# Ne⁺ on nickel: at which ion energy does the sputtering yield peak?

The sputtering yield $Y$ is the mean number of target atoms ejected per incident ion. The model on this page takes a fixed angle of incidence and sets $Y$ proportional to the nuclear stopping cross section $S_n(E)$, with a factor that does not depend on the ion energy $E$. The threshold factor is set to one until the section on the threshold. Under these premises the yield peaks where the stopping peaks.

## Conventions and inputs

- $E$ is the kinetic energy of the ion in the laboratory frame. The target atom is at rest and the motion is non-relativistic.
- Index 1 is the ion and index 2 the target atom. $Z_1$ and $Z_2$ are nuclear charge numbers, so the single net charge of Ne⁺ does not enter.
- $\varepsilon$ is the dimensionless reduced energy. $\epsilon_0$ is the vacuum permittivity.
- $e$ is the elementary charge, $a_0$ the Bohr radius and $E_h$ the Hartree energy.
- The inputs are $Z_1$ = 10, $Z_2$ = 28, $M_1$ = 20.18 amu and $M_2$ = 58.69 amu.

The screening length is taken in Lindhard's form,

$$a=\lambda\,\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},\qquad \lambda=\frac12\left(\frac{3\pi}{4}\right)^{2/3}.$$

For this pair $a$ = 12.6 pm.

The reduced stopping is the Thomas-Fermi function in the analytic form of the Bohdansky fit,

$$s_n(\varepsilon)=\frac{A\sqrt{\varepsilon}\,\ln(\varepsilon+B)}{1+C\sqrt{\varepsilon}+\varepsilon\,(D\sqrt{\varepsilon}-G)},$$

with $A$ = 3.441, $B$ = 2.718, $C$ = 6.355, $D$ = 6.882 and $G$ = 1.708. Its maximum lies at $\varepsilon_m$ = 0.330, as derived below.

## Wrong attempt: do not use this result

> **Wrong.** The peak energy is written as
>
> $$E_{\max}=\varepsilon_m\,\frac{Z_1Z_2\,e^2\,(M_1+M_2)}{a\,M_2}.$$
>
> Insert $e$ = 1.60 × 10⁻¹⁹ C and $a$ = 1.26 × 10⁻¹¹ m. The masses enter as a ratio, so their unit cancels. The right-hand side comes out as 2.54 × 10⁻²⁵. All inputs were in SI units, so this number is read as joules.
>
> Division by the electronvolt gives a yield maximum at 1.58 × 10⁻⁶ eV. **This answer is wrong.**

## The symptom

**The unit does not close.** The mass ratio, the charge numbers and $\varepsilon_m$ are dimensionless. What remains is $e^2/a$, which has the unit C²/m when $e$ is in coulombs. A joule is C²/F, so the expression lacks a division by a quantity in F/m.

**The answer contradicts its own premise.** Put the wrong energy back into the correctly defined reduced energy. The result is $\varepsilon$ = 3.68 × 10⁻¹¹, although the attempt started from $\varepsilon_m$ = 0.330. At that point $s_n$ is 5.1 × 10⁻⁵ times its peak value, so the claimed maximum is no maximum of the fit.

**The energy lies below the threshold.** Take a model threshold for sputtering at an assumed $E_{th}$ = 20 eV, below which the yield is zero. The wrong peak energy is smaller than this threshold, so the yield would peak where it vanishes.

## The faulty line

The faulty line is the insertion of $e$ in coulombs. The expression for $E_{\max}$ is a Gaussian formula: there, two charges $e$ at distance $r$ have the potential energy $e^2/r$. In SI units the same energy is $e^2/(4\pi\epsilon_0 r)$. The symbol $e^2$ therefore stands for two different quantities, and the translation is

$$e^2_{\text{Gauss}}\;\longrightarrow\; q^2\equiv\frac{e^2_{\text{SI}}}{4\pi\epsilon_0}.$$

The quantity $q^2$ has the dimension energy times length. Its value is 1.44 eV nm. Steps 1 to 3 below contain the elementary charge only through $q^2$, so they hold in both systems.

## Mended derivation

### Step 1: the reduced energy

Let the ion have speed $v$, so that $E=\tfrac12M_1v^2$. The centre of mass moves at $M_1v/(M_1+M_2)$. Subtracting its kinetic energy from $E$ leaves the energy of relative motion,

$$E_{rel}=\frac12M_1v^2-\frac12\frac{M_1^2v^2}{M_1+M_2}=E\,\frac{M_2}{M_1+M_2}.$$

In a head-on collision of the bare nuclei, the distance of closest approach $b$ follows from $Z_1Z_2q^2/b=E_{rel}$. The reduced energy is defined as the screening length divided by this distance:

$$\varepsilon=\frac ab=\frac{a\,M_2\,E}{Z_1Z_2\,q^2\,(M_1+M_2)}=\frac{E}{E_L},\qquad E_L=\frac{Z_1Z_2\,q^2\,(M_1+M_2)}{a\,M_2}.$$

### Step 2: from reduced stopping to the yield

Let $N$ be the number density of target atoms and $x$ the path length. The reduced path length is defined by

$$\rho=4\pi a^2Nx\,\frac{M_1M_2}{(M_1+M_2)^2},$$

and the reduced stopping is $s_n=-d\varepsilon/d\rho$, with nuclear energy loss alone. With $E=E_L\varepsilon$, the stopping cross section becomes

$$S_n=-\frac1N\frac{dE}{dx}=4\pi a\,Z_1Z_2\,q^2\,\frac{M_1}{M_1+M_2}\,s_n(\varepsilon).$$

The factor in front of $s_n$ does not contain $E$. By the premise $Y\propto S_n$, the yield is therefore a constant times $s_n(E/E_L)$. Its derivative with respect to $E$ vanishes where $s_n'(\varepsilon)=0$.

### Step 3: the maximum of the fit

Since $s_n$ is positive on the range considered, its logarithmic slope has the same sign as its derivative. Call the denominator of the fit $P(\varepsilon)$. Differentiation gives

$$g(\varepsilon)\equiv\frac{d\ln s_n}{d\ln\varepsilon}=\frac12+\frac{\varepsilon}{(\varepsilon+B)\ln(\varepsilon+B)}-\frac{\varepsilon P'(\varepsilon)}{P(\varepsilon)}.$$

The terms in $C$ cancel when the first and last terms are put over a common denominator:

$$g(\varepsilon)=\frac{\varepsilon}{(\varepsilon+B)\ln(\varepsilon+B)}+\frac{1+G\varepsilon-2D\varepsilon^{3/2}}{2P(\varepsilon)}.$$

The equation $g(\varepsilon_m)=0$ has the numerical root

$$\varepsilon_m\;=\;$$ 0.3303.

On a logarithmic grid from $\varepsilon=10^{-3}$ to $10^2$, with twenty steps per decade, $g$ changes sign once, from positive to negative. The root is thus the maximum on this range at the resolution of the grid.

The equation for $\varepsilon_m$ contains the fit coefficients and no property of the ion or the target. In this model each ion-target pair has the same reduced peak energy. The pair enters through $E_L$.

### Step 4: back to the laboratory energy

Multiplying by $E_L$ gives the result in SI form:

$$\boxed{E_{\max}=\varepsilon_m\,\frac{Z_1Z_2\,(M_1+M_2)}{a\,M_2}\,\frac{e^2}{4\pi\epsilon_0}}$$

For Ne⁺ on nickel, $E_L$ = 43.1 keV and **$E_{\max}$ = 14.2 keV**.

### Step 5: two checks on the units

**Hartree form.** The Hartree energy is $E_h=q^2/a_0$. Substituting this and the screening length removes both $e$ and $\epsilon_0$:

$$E_{\max}=\frac{\varepsilon_m}{\lambda}\,Z_1Z_2\sqrt{Z_1^{2/3}+Z_2^{2/3}}\left(1+\frac{M_1}{M_2}\right)E_h.$$

With $E_h$ = 27.2 eV this gives 14.2 keV.

**Gaussian form.** The Gaussian charge in statcoulombs is ten times the product of the numerical values of $c$ in m/s and $e$ in C, which is 4.80 × 10⁻¹⁰. With $a$ in centimetres, the original expression then yields ergs. Converted at $10^{-7}$ J per erg, the peak energy is 14.2 keV.

Both results agree with the SI evaluation to a relative $10^{-6}$. The Gaussian formula is correct when the charge, the length and the energy are all Gaussian.

## Size of the error

The wrong and mended calculations share every factor except $1/(4\pi\epsilon_0)$. Their ratio is

$$\frac{E_{\max}}{E_{\text{wrong}}}=\frac{1}{4\pi\epsilon_0}\quad\text{(numerical value in SI units)}.$$

| Quantity for Ne⁺ on nickel | Value |
|---|---|
| Wrong peak energy | 1.58 × 10⁻⁶ eV |
| Mended peak energy | 1.42 × 10⁴ eV |
| Mended energy divided by wrong energy | 8.99 × 10⁹ |
| Error in powers of ten | 9.95 |

The ratio contains no charge number, mass or screening length. The same slip therefore produces the same factor for each ion-target pair.

## What a threshold does to the peak

The Bohdansky yield formula multiplies $s_n$ by a threshold factor. For $E>E_{th}$ and with $\delta=E_{th}/E$ it is

$$T=\left(1-\delta^{2/3}\right)(1-\delta)^2.$$

Its logarithmic slope is

$$\tau=\frac{d\ln T}{d\ln E}=\frac{2}{3}\,\frac{\delta^{2/3}}{1-\delta^{2/3}}+\frac{2\delta}{1-\delta}.$$

This is positive for $0<\delta<1$. At $\varepsilon_m$ the slope of $s_n$ is zero, so the slope of the product $s_nT$ is positive there. At $\varepsilon=1$ it is negative for the present pair and the assumed threshold. A maximum of the product thus lies between these points, above $\varepsilon_m$.

To first order, $g$ near its root is $-\kappa\ln(\varepsilon/\varepsilon_m)$, where $\kappa=-dg/d\ln\varepsilon$ at $\varepsilon_m$. Holding $\tau$ at its value there, the condition $g+\tau=0$ gives

$$\ln\frac{\varepsilon_T}{\varepsilon_m}\approx\frac{\tau(\varepsilon_m)}{\kappa}.$$

The fit has $\kappa$ = 0.176. Since this is less than one, the flat peak turns a small slope $\tau$ into a larger relative shift.

With the assumed $E_{th}$ = 20 eV, $\tau(\varepsilon_m)$ = 0.0113 and the first-order shift is 0.0643. The numerical root of $g+\tau=0$ gives 0.0605, which agrees within ten per cent. The model peak moves to 15.1 keV, an increase of 6.2 per cent. The boxed formula is the limit $E_{th}/E_{\max}\to0$.

With the threshold factor, the model yield lies below the yield without it, and the relative reduction is largest at low ion energies. The curves are for Ne⁺ on nickel with the assumed $E_{th}$ = 20 eV, and both are divided by the peak value without a threshold. Both maxima are broad and lie close to the marked $E_{\max}$.

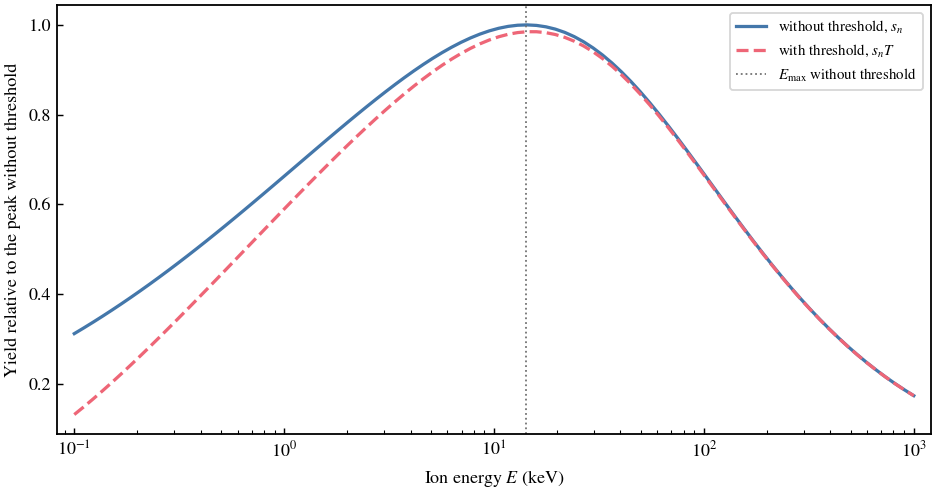

## Exercise: change the ion

**Task.** Replace Ne⁺ by Ar⁺, with $Z_1$ = 18 and $M_1$ = 39.95 amu, and keep the nickel target. Find the peak energy without a threshold.

**Solution.** The reduced peak energy stays at $\varepsilon_m$. The Hartree form needs the new charge number and mass and gives $E_{\max}$ = 34.5 keV. This exceeds the value for Ne⁺ because $Z_1$ and $M_1$ are both larger, and each factor that contains them increases.